## Problem

I take a model hole wire with the geometry of a Ge/Si core-shell wire: core radius $R=$ 5 nm, axis along $z$, transverse electric field $E$ inside the core. Its two lowest orbital doublets form a four-state space. The Pauli matrices $\tau_i$ act on the orbital index and $s_i$ on the pseudospin. With hole energies counted upwards and wave number $k$ along the axis,

$$H=\frac{\Delta}{2}\,\tau_z+Ck\,\tau_y s_x+eEU\,\tau_x s_z ,\qquad \Delta>0,\; e>0 .$$

Here $\Delta$ is the orbital gap at $E=k=0$, $C$ couples the doublets through the motion along the wire, and $eU$ is the transverse dipole matrix element. I hold $\Delta$, $C$ and $U$ independent of field.

**Assumed model parameters**

- $\Delta=$ 20 meV
- $C=c\,\hbar^2/(m_eR)$ with $c=$ 7, where $m_e$ is the free-electron mass
- $U=uR$ with $u=$ 0.15

**Convention.** The linear spin-orbit coefficient $\alpha$ is defined by the energies $E_0\pm\alpha k$ of the lowest doublet to first order in $k$. The doublet splitting is then $2|\alpha k|$.

**Questions**

1. What is $|\alpha|$ as a function of $E$, and what is its value at $E=$ 0.01 V/nm?
2. How do the weak-field line and the full result compare at 0.001, 0.01 and 0.1 V/nm?
3. At which field does $|\alpha|$ reach the fraction $p=$ 0.9 of its saturation value?
4. What is the doublet splitting at $E=$ 0.01 V/nm and $k=$ 0.02 nm$^{-1}$, and how far off is $2|\alpha k|$?

## Solution

### The spectrum in closed form

I write $b=Ck$ and $g=eEU$, both energies, and square $H$. The matrix $\tau_z$ anticommutes with $\tau_y s_x$ and with $\tau_x s_z$, so those cross terms cancel. The last two matrices commute with each other:

$$(\tau_y s_x)(\tau_x s_z)=(-i\tau_z)(-is_y)=-\tau_z s_y=(\tau_x s_z)(\tau_y s_x).$$

With $\Sigma=\tau_z s_y$, for which $\Sigma^2=1$, this gives

$$H^2=\frac{\Delta^2}{4}+b^2+g^2-2bg\,\Sigma .$$

$\Sigma$ commutes with each of the three terms of $H$, so I can label states by its eigenvalue $\lambda=\pm1$. In a sector of fixed $\lambda$,

$$H^2=\frac{\Delta^2}{4}+(Ck-\lambda eEU)^2 .$$

Each sector has two states. Since $\operatorname{tr}H=0$ and $\operatorname{tr}(H\Sigma)=0$, the trace of $H$ vanishes in each sector, and its two energies are opposite. The two negative branches form the lowest doublet:

$$E_\lambda(k)=-\sqrt{\frac{\Delta^2}{4}+(Ck-\lambda eEU)^2}.$$

They coincide at $k=0$ and satisfy $E_\lambda(k)=E_{-\lambda}(-k)$.

### The linear coefficient

I differentiate at $k=0$:

$$\left.\frac{dE_\lambda}{dk}\right|_{0}=\lambda\,\frac{C\,eEU}{\sqrt{\Delta^2/4+(eEU)^2}}=\lambda\alpha ,$$

$$\boxed{|\alpha|=\frac{2|C\,eEU|}{\sqrt{\Delta^2+4e^2E^2U^2}}}$$

Reversing the field reverses the sign of $\alpha$. With the field scale $E_s=\Delta/(2e|U|)$ and $x=|E|/E_s$, the same result reads

$$|\alpha|=|C|\,\frac{x}{\sqrt{1+x^2}} .$$

For $x\to0$ it becomes the line $|\alpha|_{\rm weak}=2|C\,eEU|/\Delta$. For $x\to\infty$ it tends to $|C|$.

The ceiling also follows from the operator itself. The derivative $dH/dk=C\tau_y s_x$ has eigenvalues $\pm C$, so no state can have a slope larger than $|C|$ in magnitude.

### 1. Value at the given field

The parameters with their units are

- $C=c\hbar^2/(m_eR)=$ 107 meV nm
- $U=uR=$ 0.750 nm
- $eEU=$ 7.50 meV
- $\sqrt{\Delta^2+4e^2E^2U^2}=$ 25 meV

The numerator $2C\,eEU$ has the unit meV$^2$ nm and the root has the unit meV, so $\alpha$ comes out in meV nm:

$|\alpha|=$ **64.0 meV nm**, which is 60 % of $|C|$.

### 2. Weak-field line against full result

The field scale is $E_s=$ 0.0133 V/nm. I evaluate both expressions at the three fields:

| $E$ (V/nm) | $x=E/E_s$ | weak-field line (meV nm) | full $\lvert\alpha\rvert$ (meV nm) | $\lvert\alpha\rvert/\lvert C\rvert$ |
|---|---|---|---|---|
| 0.001 | 0.0750 | 8.00 | 7.98 | 0.0748 |
| 0.01 | 0.750 | 80.0 | 64.0 | 0.600 |
| 0.1 | 7.50 | 800 | 106 | 0.991 |

The line exceeds the full result by the factor $\sqrt{1+x^2}$. That is an excess of 0.28 % at the lowest field and 25 % at the middle one. At the highest field the line lies above the ceiling $|C|$, while the full result stays below it.

At what field does $|\alpha|$ leave the weak-field line and turn towards saturation? The plot shows the full result and the line against $E$ on logarithmic axes, with $\Delta=$ 20 meV, $C=$ 107 meV nm and $U=$ 0.750 nm held fixed. The two curves separate gradually as $E$ approaches $E_s$, where the line crosses the ceiling $|C|$, and beyond it the full result flattens towards that ceiling.

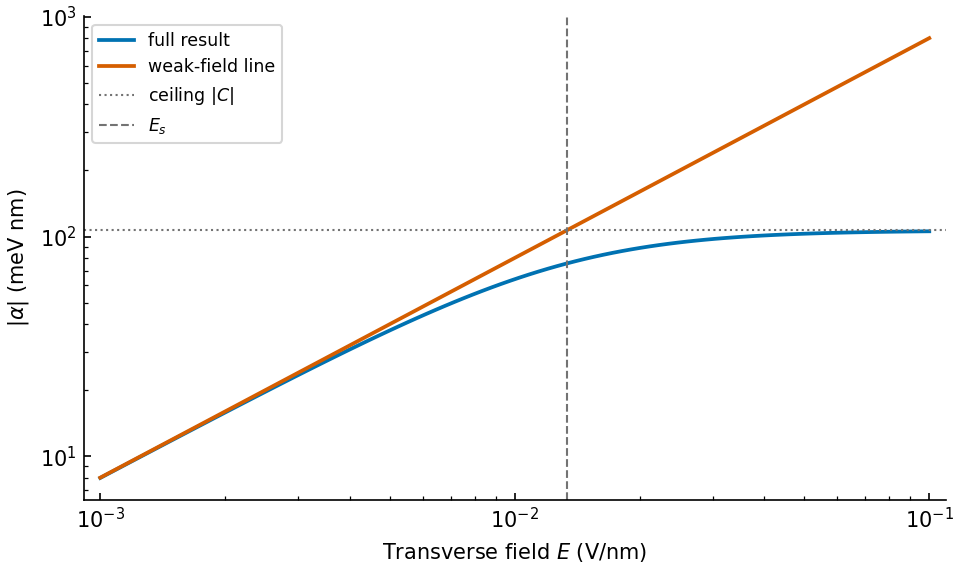

### 3. Field for a chosen fraction of saturation

I set $x/\sqrt{1+x^2}=p$ with $0<p<1$ and solve for $x$:

$$E_p=\frac{\Delta}{2e|U|}\,\frac{p}{\sqrt{1-p^2}} .$$

For $p=$ 0.9 this gives $E_p=$ **0.0275 V/nm**. The dipole energy there is $eE_pU=$ 20.6 meV.

### 4. Splitting at finite wave number

The closed-form branches give

$$S(k)=\sqrt{\frac{\Delta^2}{4}+(|g|+|Ck|)^2}-\sqrt{\frac{\Delta^2}{4}+(|g|-|Ck|)^2} .$$

At the given $k$ the coupling energy is $|Ck|=$ 2.13 meV. The splitting is

$S=$ **2.54 meV**, against $2|\alpha k|=$ 2.56 meV.

The linear formula is too large by 0.94 %. To see where the difference comes from, I expand $S$ to third order in $k$. With $W^2=\Delta^2/4+g^2$,

$$S(k)=2|\alpha k|\left[1-\frac{\Delta^2C^2k^2}{8W^4}+O(k^4)\right].$$

The second term in the bracket equals 0.93 % here. Its sign is negative, so it lowers the splitting below the linear value.

All these numbers belong to the four-state model with the assumed $\Delta$, $c$ and $u$. A term proportional to $k^2$ added to $H$ would leave $\alpha$ unchanged, because it does not contribute to $dH/dk$ at $k=0$; it could change $S(k)$ at finite $k$.